# Appendix. Removal of the conical singularity by property diagonalisation

## A.1 Premises and conventions

Let $\mathbf R$ stand for the nuclear coordinates, $\nabla$ for the gradient with respect to them, and $\langle\cdot|\cdot\rangle$ for the scalar product over the electronic coordinates. "Smooth" means twice continuously differentiable in $\mathbf R$; for a wavefunction the derivatives are taken in the Hilbert-space norm. Four premises are made in a region $U$ of nuclear configurations.

1. The electronic Hamiltonian $\hat H$ is real, with no spin–orbit or magnetic terms, and the electronic wavefunctions are taken real.
2. The two eigenstates of interest span a subspace that has a smooth orthonormal basis $\phi_1,\phi_2$, in which the matrix $H_{ij}=\langle\phi_i|\hat H|\phi_j\rangle$ is smooth. This basis need not be known.
3. The two states intersect conically at a point $\mathbf R_c$ of $U$. That is, $H_{11}-H_{22}$ and $H_{12}$ vanish there, and their gradients are linearly independent.
4. The property $\hat P$ is a real Hermitian one-electron operator, such as a component of the dipole or quadrupole moment, whose matrix $P_{ij}=\langle\phi_i|\hat P|\phi_j\rangle$ is smooth.

If the molecular wavefunction is expanded as $\Psi=\sum_j X_j(\mathbf R)\,\phi_j$, the product rule gives for the Laplacian in the nuclear kinetic energy

$$
\langle\phi_i|\nabla^2\Psi\rangle=\nabla^2X_i+\sum_j\Big[2\langle\phi_i|\nabla\phi_j\rangle\cdot\nabla X_j+\langle\phi_i|\nabla^2\phi_j\rangle X_j\Big].
\tag{1}
$$

The same form holds in any other orthonormal basis of the subspace. Differentiating $\langle\phi_i|\phi_j\rangle=\delta_{ij}$ for real functions shows that $\langle\phi_i|\nabla\phi_j\rangle$ is antisymmetric in $i$ and $j$. Its diagonal elements vanish, and the first-derivative terms are fixed by one vector, the derivative coupling

$$
\mathbf f=\langle\phi_1|\nabla\phi_2\rangle=-\langle\phi_2|\nabla\phi_1\rangle .
\tag{2}
$$

By premise 2, $\mathbf f$ is continuous, and hence bounded on every closed bounded subset of $U$. It is not required to vanish.

## A.2 Rotations of the basis

A rotation by an angle $\omega(\mathbf R)$ is defined by

$$
\phi_1'=\cos\omega\,\phi_1+\sin\omega\,\phi_2,\qquad
\phi_2'=-\sin\omega\,\phi_1+\cos\omega\,\phi_2 .
\tag{3}
$$

The angles of successive rotations add. Two transformation rules are needed, one for matrices and one for the coupling.

**Matrices.** A real symmetric $2\times2$ matrix $A$ is specified by its mean diagonal element $\bar A=\tfrac12(A_{11}+A_{22})$ and by the complex number

$$
z_A=\tfrac12(A_{11}-A_{22})+iA_{12},
\tag{4}
$$

called its amplitude below. Inserting (3) into the matrix elements and using the double-angle formulas leaves $\bar A$ unchanged and gives

$$
\tfrac12(A_{11}'-A_{22}')=\tfrac12(A_{11}-A_{22})\cos2\omega+A_{12}\sin2\omega,
$$

$$
A_{12}'=-\tfrac12(A_{11}-A_{22})\sin2\omega+A_{12}\cos2\omega .
$$

These are the real and imaginary parts of

$$
z_A'=z_A\,e^{-2i\omega}.
\tag{5}
$$

The rotated matrix is diagonal when $z_A'$ is real. For $z_A\neq0$ this requires $\omega=\tfrac12\arg z_A$ modulo $\pi/2$, and the eigenvalues are $\bar A\pm|z_A|$. We adopt the convention that the first state has the larger eigenvalue. Then $z_A'$ is positive and $\omega=\tfrac12\arg z_A$ modulo $\pi$; the remaining freedom is a common change of sign of both states. The matrix is degenerate if and only if $z_A=0$.

**Coupling.** Differentiating the second function in (3) gives

$$
\nabla\phi_2'=-(\nabla\omega)\,\phi_1'-\sin\omega\,\nabla\phi_1+\cos\omega\,\nabla\phi_2 .
$$

On projection onto $\phi_1'$, the first term yields $-\nabla\omega$. By (2) the other two yield $\sin^2\omega\,\mathbf f$ and $\cos^2\omega\,\mathbf f$. Therefore

$$
\langle\phi_1'|\nabla\phi_2'\rangle=\mathbf f-\nabla\omega .
\tag{6}
$$

## A.3 The phase of a smooth complex function

By (5) and (6), the coupling in a basis that diagonalises a matrix contains the gradient of the phase of that matrix's amplitude. Let $g=u+iv$ be a smooth complex function of $\mathbf R$, with phase $\varphi=\arg g$. Where $g\neq0$,

$$
\nabla\varphi=\operatorname{Im}\frac{\nabla g}{g}=\frac{u\nabla v-v\nabla u}{u^2+v^2}
=\frac{\cos\varphi\,\nabla v-\sin\varphi\,\nabla u}{|g|}.
\tag{7}
$$

With $\|\nabla g\|^2=|\nabla u|^2+|\nabla v|^2$, the Cauchy–Schwarz inequality applied to the last numerator gives

$$
|\nabla\varphi|\le\frac{\|\nabla g\|}{|g|}.
\tag{8}
$$

In a simply connected region without zeros of $g$, the phase has a single-valued smooth branch.

A zero of $g$ is called *simple* if $\nabla u$ and $\nabla v$ are linearly independent there. By the inverse function theorem, $u$ and $v$ can then serve as two of the local coordinates. The zeros thus form a set of codimension two, and $|g|$ lies between two positive multiples of the distance from this set. Linear independence and continuity also keep the length of the last numerator in (7) above a positive constant near the zero. Together with (8), this shows that $|\nabla\varphi|$ diverges as the inverse distance from a simple zero.

A small loop that encircles the set of zeros once also encircles the origin of the $(u,v)$ plane once, so that

$$
\oint\nabla\varphi\cdot d\mathbf R=2\pi n,\qquad n=\pm1 .
\tag{9}
$$

For a counterclockwise loop in a plane with coordinates $(x,y)$, the winding number $n$ has the sign of the Jacobian $\partial(u,v)/\partial(x,y)$.

## A.4 The singularity of the adiabatic basis

Let $h=\tfrac12(H_{11}-H_{22})+iH_{12}$ be the amplitude of the Hamiltonian. The adiabatic states $\psi_1,\psi_2$ follow from the smooth basis by rotation through the mixing angle

$$
\theta=\tfrac12\arg h,
\tag{10}
$$

and their energies are $E_{1,2}=\bar H\pm|h|$, so that $\psi_1$ is the upper state. By (6) and (7) their coupling is

$$
\mathbf F=\langle\psi_1|\nabla\psi_2\rangle=\mathbf f-\nabla\theta
=\mathbf f-\tfrac12\operatorname{Im}\frac{\nabla h}{h}.
\tag{11}
$$

Premise 3 states that $\mathbf R_c$ is a simple zero of $h$; the set of zeros through it is the intersection seam. Since $\mathbf f$ is bounded, $\mathbf F$ diverges as the inverse distance from the seam. On a loop around the seam, $\theta$ changes by $\pi n_h$, where $n_h=\pm1$ is the winding number of $h$, and by (3) both adiabatic states change sign. As the loop shrinks, the integral of $\mathbf f$ tends to zero and

$$
\oint\mathbf F\cdot d\mathbf R\to-\pi n_h .
\tag{12}
$$

## A.5 The basis that diagonalises the property

Let $p=\tfrac12(P_{11}-P_{22})+iP_{12}$ be the amplitude of the property in the smooth basis. By (5), its amplitude in the adiabatic basis is

$$
p^{\rm ad}=\tfrac12\big(P^{\rm ad}_{11}-P^{\rm ad}_{22}\big)+iP^{\rm ad}_{12}=p\,e^{-2i\theta},
\tag{13}
$$

where $P^{\rm ad}_{ij}=\langle\psi_i|\hat P|\psi_j\rangle$. The difference between the two eigenvalues of the property matrix is

$$
\Delta_P=2|p|=\sqrt{(P_{11}-P_{22})^2+4P_{12}^2}.
\tag{14}
$$

It has the same value in every orthonormal basis of the subspace, because a rotation changes the phase of $p$ and preserves its modulus.

**The angle.** Suppose that $\Delta_P\neq0$. The property states $\chi_1,\chi_2$ are obtained by rotating the adiabatic states through the angle $\gamma$ that diagonalises $P^{\rm ad}$:

$$
\gamma=\tfrac12\arg p^{\rm ad},\qquad
\tan2\gamma=\frac{2P^{\rm ad}_{12}}{P^{\rm ad}_{11}-P^{\rm ad}_{22}} .
\tag{15}
$$

This angle is constructed from adiabatic matrix elements, without knowledge of $\phi_1,\phi_2$. Taking the phase of (13) gives

$$
\gamma=-\theta+\beta\pmod\pi,\qquad \beta=\tfrac12\arg p,
\tag{16}
$$

or, in terms of the matrix elements in the smooth basis,

$$
\gamma+\theta=\frac12\arctan\frac{2P_{12}}{P_{11}-P_{22}}\pmod{\pi/2}.
\tag{17}
$$

The angle $-\theta$ is the singular rotation that would take the adiabatic states back to the smooth basis. The property angle $\gamma$ differs from it by $\beta$, which is built from the smooth elements $P_{ij}$ and contains no reference to the energy gap. Where $P_{11}=P_{22}$ but $P_{12}\neq0$, the argument of the arctangent is infinite, yet $p\neq0$ and $\beta$ passes smoothly through $\pm\pi/4$.

**The residual coupling.** Applying (6) to the rotation through $\gamma$ and inserting (11) and (16),

$$
\mathbf D=\langle\chi_1|\nabla\chi_2\rangle=\mathbf F-\nabla\gamma
=(\mathbf f-\nabla\theta)-(\nabla\beta-\nabla\theta)=\mathbf f-\nabla\beta .
\tag{18}
$$

The singular term $\nabla\theta$ has cancelled. Evaluating $\nabla\beta$ with (7),

$$
\mathbf D=\mathbf f-\frac{(P_{11}-P_{22})\nabla P_{12}-P_{12}\nabla(P_{11}-P_{22})}{(P_{11}-P_{22})^2+4P_{12}^2},
\tag{19}
$$

and (8) supplies the bound

$$
|\mathbf D|\le|\mathbf f|+\frac{\|\nabla p\|}{\Delta_P}.
\tag{20}
$$

The result does not depend on which smooth basis is used. A smooth rotation of $\phi_1,\phi_2$ through an angle $\eta$ replaces $\mathbf f$ by $\mathbf f-\nabla\eta$ and $\beta$ by $\beta-\eta$, which leaves (18) unchanged.

If $\Delta_P(\mathbf R_c)\neq0$, continuity provides a closed ball around $\mathbf R_c$ on which $\Delta_P$ has a positive minimum. On this ball $\beta$ has a single-valued smooth branch. The property states are the smooth basis rotated through $\theta+\gamma=\beta$, so they are smooth and single-valued, and they extend smoothly onto the seam. Both kinds of coupling term in (1) are then bounded in the property basis. On a loop around the seam within the ball, $\gamma$ changes by $-\pi n_h$, and the sign change of the rotation cancels that of the adiabatic states.

**The potential matrix.** In the property basis the Hamiltonian has a matrix $W$ with amplitude

$$
z_W=h\,e^{-2i\beta}=|h|\,e^{-2i\gamma}.
\tag{21}
$$

The first form shows that $W$ is smooth on the ball. The second expresses it through adiabatic quantities:

$$
W_{11,22}=\tfrac12(E_1+E_2)\pm\tfrac12(E_1-E_2)\cos2\gamma,\qquad
W_{12}=-\tfrac12(E_1-E_2)\sin2\gamma .
\tag{22}
$$

Thus, under premises 1–4, diagonalising any property whose matrix is non-degenerate at the intersection gives a smooth potential matrix and a finite residual coupling in a neighbourhood of that point. The residual coupling vanishes there if and only if $\mathbf f=\nabla\beta$.

## A.6 Degeneracy of the property matrix

The bound (20) requires $\Delta_P\neq0$. Let $\mathbf R_p$ be a point at which

$$
P_{11}=P_{22},\qquad P_{12}=0,
\tag{23}
$$

and suppose that this zero of $p$ is simple, with winding number $n_p=\pm1$. Section A.3 then applies to $p$ as it did to $h$. The degeneracies form a set of codimension two, $\mathbf D$ diverges as the inverse distance from it, and on a shrinking loop

$$
\oint\mathbf D\cdot d\mathbf R\to-\pi n_p .
\tag{24}
$$

Both property states change sign around this loop.

If $h(\mathbf R_p)\neq0$, the energies are distinct at $\mathbf R_p$ and the adiabatic coupling (11) is finite there. The singularity of $\mathbf D$ is then spurious: it has been created by the rotation (15). It also appears in the potential matrix, because by (21) the phase of $z_W$ runs through a full turn on an arbitrarily small loop while its modulus tends to $|h(\mathbf R_p)|$. Hence $W$ has no limit at $\mathbf R_p$. If instead the simple zero of $p$ coincides with $\mathbf R_c$, the coupling $\mathbf D$ diverges at the intersection, and the property fails to remove the singularity.

A degeneracy that is not a simple zero need not be singular. If $P_{12}$ vanishes identically, for example, the choice $\beta=0$ diagonalises the property everywhere and gives $\mathbf D=\mathbf f$, provided that the eigenvalues are allowed to change order where they cross.

## A.7 Several properties together

Let $\hat P^{(k)}$ be several properties satisfying premise 4, with amplitudes $p_k$. Let $w_k$ be constant positive weights that give all $w_k|p_k|^2$ the same dimension. Define the basis as the one that maximises

$$
J(\omega)=\sum_k w_k\Big[\big(P^{(k)\prime}_{11}\big)^2+\big(P^{(k)\prime}_{22}\big)^2\Big],
\tag{25}
$$

where the primes denote the basis (3). By (5), the diagonal elements are $\bar P^{(k)}\pm\operatorname{Re}(p_ke^{-2i\omega})$. The identity $2(\operatorname{Re}z)^2=|z|^2+\operatorname{Re}z^2$ then gives

$$
J(\omega)=\sum_k w_k\Big[2\big(\bar P^{(k)}\big)^2+|p_k|^2\Big]+\operatorname{Re}\big(S\,e^{-4i\omega}\big),
\qquad S=\sum_k w_k\,p_k^2 .
\tag{26}
$$

For $S\neq0$ the maximum lies at $\omega=\beta_S=\tfrac14\arg S$ modulo $\pi/2$. For a single property, $S=wp^2$ and this is the diagonalisation of Section A.5, up to the order of the states.

By (13), the sum formed from adiabatic matrix elements is $S^{\rm ad}=S\,e^{-4i\theta}$. The rotation from the adiabatic basis and the residual coupling are therefore

$$
\gamma=\tfrac14\arg S^{\rm ad}=-\theta+\beta_S\pmod{\pi/2},\qquad
\mathbf D=\mathbf f-\tfrac14\operatorname{Im}\frac{\nabla S}{S}.
\tag{27}
$$

The conical singularity cancels as before, now on the condition $S(\mathbf R_c)\neq0$. Around a simple zero of $S$, the angle $\beta_S$ changes by $\pm\pi/2$, so that by (3) the two states are exchanged and one of them changes sign.

For two properties the sum factorises:

$$
S=\big(\sqrt{w_1}\,p_1+i\sqrt{w_2}\,p_2\big)\big(\sqrt{w_1}\,p_1-i\sqrt{w_2}\,p_2\big).
\tag{28}
$$

At a point where $p_1=0$ and $p_2\neq0$, $S$ is non-zero, so the second property removes the singularity of the first at that point. However, $S$ vanishes wherever $\sqrt{w_1}\,p_1=\pm i\sqrt{w_2}\,p_2$. For non-zero amplitudes this means that the weighted eigenvalue differences are equal and that the bases diagonalising the two properties differ by a rotation through $\pi/4$, modulo $\pi/2$.

## A.8 Illustration: a two-coordinate model of NH₃

**The model.** Take planar NH₃ with one N–H bond stretched, and hold the NH₂ fragment fixed. The electronic coordinates have their origin at the nitrogen nucleus, with the $\xi$ axis along the stretched bond and the $\zeta$ axis normal to the plane. The third hydrogen atom is displaced by $x$ along $\xi$ and by $y$ along $\zeta$, measured from an assumed intersection at $x=y=0$. With $e$ the elementary charge, the two properties are the dipole and quadrupole components

$$
\hat\mu=-e\sum_j\xi_j,\qquad \hat\Theta=-\tfrac12e\sum_j\big(3\zeta_j^2-r_j^2\big),
$$

summed over the electrons. The nuclear parts of these moments are multiples of the unit matrix and drop out of the amplitudes (4).

Reflection in the plane takes $y$ to $-y$ and leaves both operators unchanged. We assume that it takes $\phi_1(x,y)$ to $\phi_1(x,-y)$ and $\phi_2(x,y)$ to $-\phi_2(x,-y)$. The diagonal elements of $H$, $\mu$ and $\Theta$ are then even in $y$, and the off-diagonal elements are odd. The model is defined by $\mathbf f=0$ and by the following forms, which have this symmetry:

$$
h=\kappa x+i\lambda y,\qquad p_\mu=e\,(m+iby),\qquad p_\Theta=e\,(q_0+iq_1y),\qquad m=a\,(x_0-x).
\tag{29}
$$

The assumed parameters are $\kappa$ = 1.5 eV/Å, $\lambda$ = 1.0 eV/Å, $a$ = 0.4, $b$ = 0.2, $x_0$ = 0.5 Å, $q_0$ = 0.3 Å² and $q_1$ = 0.1 Å. For the combined criterion the weights are $w_\mu=1$ and $w_\Theta=1/\ell^2$, with an assumed length $\ell$ = 2 Å. All results below belong to this model and are not data for the real molecule.

**The angles.** At the intersection the eigenvalue differences are $\Delta_\mu=2eax_0$ = 0.400 $e$ Å and $\Delta_\Theta=2eq_0$ = 0.600 $e$ Å². Both are non-zero, so either property removes the conical singularity. At the nearby point $x=y$ = 0.01 Å, the mixing angle (10) is $\theta$ = 16.845°. Diagonalising the adiabatic dipole matrix by (15) gives $\gamma$ = -16.553°. Their sum, 0.292°, equals the value $\tfrac12\arctan(by/m)$ required by (17).

**The couplings.** Put $c=q_0/\ell$ and $d=q_1/\ell$. Then

$$
S/e^2=(m+iby)^2+(c+idy)^2=m^2+c^2-(b^2+d^2)\,y^2+2iy\,(mb+cd).
\tag{30}
$$

On the line $y=0$ the functions $h$, $p_\mu$, $p_\Theta$ and $S$ are real, so the $x$ components of the couplings vanish wherever they are defined. From (11), (18) and (27), the $y$ components are

$$
F_y=-\frac{\lambda}{2\kappa x},\qquad
D^\mu_y=-\frac{b}{2a(x_0-x)},\qquad
D^\Theta_y=-\frac{q_1}{2q_0},\qquad
D^S_y=-\frac{mb+cd}{2(m^2+c^2)} .
\tag{31}
$$

The table lists them in Å⁻¹.

| $x$ (Å) | adiabatic, $F_y$ | dipole, $D^\mu_y$ | quadrupole, $D^\Theta_y$ | combined, $D^S_y$ |
|---|---|---|---|---|
| 0.001 | −333 | −0.501 | −0.167 | −0.380 |
| 0.01 | −33.3 | −0.510 | −0.167 | −0.383 |
| 0.1 | −3.33 | −0.625 | −0.167 | −0.411 |
| 0.49 | −0.680 | −25 | −0.167 | −0.184 |
| 0.499 | −0.668 | −250 | −0.167 | −0.168 |

As $x\to0$ the adiabatic coupling diverges, while $D^\mu_y$ tends to −0.500 Å⁻¹. As $x\to x_0$ the roles are reversed. The dipole matrix is degenerate at $(x_0,0)$ and $D^\mu_y$ diverges, although the energies there are $2\kappa x_0$ = 1.50 eV apart and $F_y$ is −0.667 Å⁻¹. This is the spurious singularity of Section A.6.

The adiabatic coupling rises steeply towards the intersection at the left of the figure and the dipole coupling towards the dipole degeneracy at the right, while the quadrupole coupling is constant and the combined coupling stays finite at both ends. The curves are the magnitudes of the four components (31) on the line $y=0$, drawn on a logarithmic scale for the assumed parameters. They run from $x$ = 0.001 Å to 0.499 Å, stopping just short of the poles at $x=0$ and at $x_0$ = 0.5 Å.

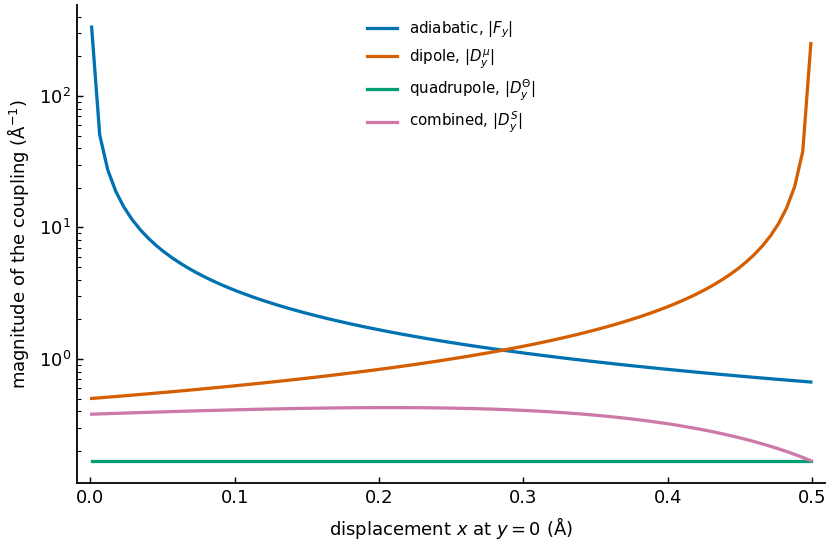

The Jacobians of $h$ and $p_\mu/e$ are $\kappa\lambda>0$ and $-ab<0$. The counterclockwise circulation of $\mathbf F$ around the intersection is therefore $-\pi$, and that of $\mathbf D^\mu$ around $(x_0,0)$ is $+\pi$. The quadrupole amplitude of the model has the constant real part $eq_0$ and hence no zero, so $\mathbf D^\Theta$ is finite throughout the plane.

**The combined criterion.** Substituting $m=c\tan s$ in (31) gives $D^S_y=-[\,b\sin2s+d(1+\cos2s)\,]/(4c)$. On the whole line $y=0$, therefore,

$$
|D^S_y|\le\frac{d+\sqrt{b^2+d^2}}{4c},
\tag{32}
$$

and this bound equals 0.427 Å⁻¹. Off the line, the factors (28) of $S/e^2$ are $m\mp dy+i(by\pm c)$. They vanish at

$$
x=x_0+\frac{cd}{ab},\qquad y=\mp\frac cb,
\tag{33}
$$

that is, at $x$ = 0.594 Å and $y$ = ∓0.750 Å. Each factor has the Jacobian $-ab$, so each zero is simple and carries a circulation of $+\pi/2$. Adding the quadrupole has thus split the spurious singularity of the dipole basis into two, at non-planar geometries, with the same total circulation.

A strip $|y|\le Y$ contains neither of them if $\ell<q_0/(bY)$. For $Y$ = 0.5 Å this requires $\ell$ < 3 Å, which the assumed weight satisfies. The strip is simply connected, so the combined dipole–quadrupole basis of the model is smooth and single-valued throughout it, including the conical intersection and the point at which the dipole matrix is degenerate.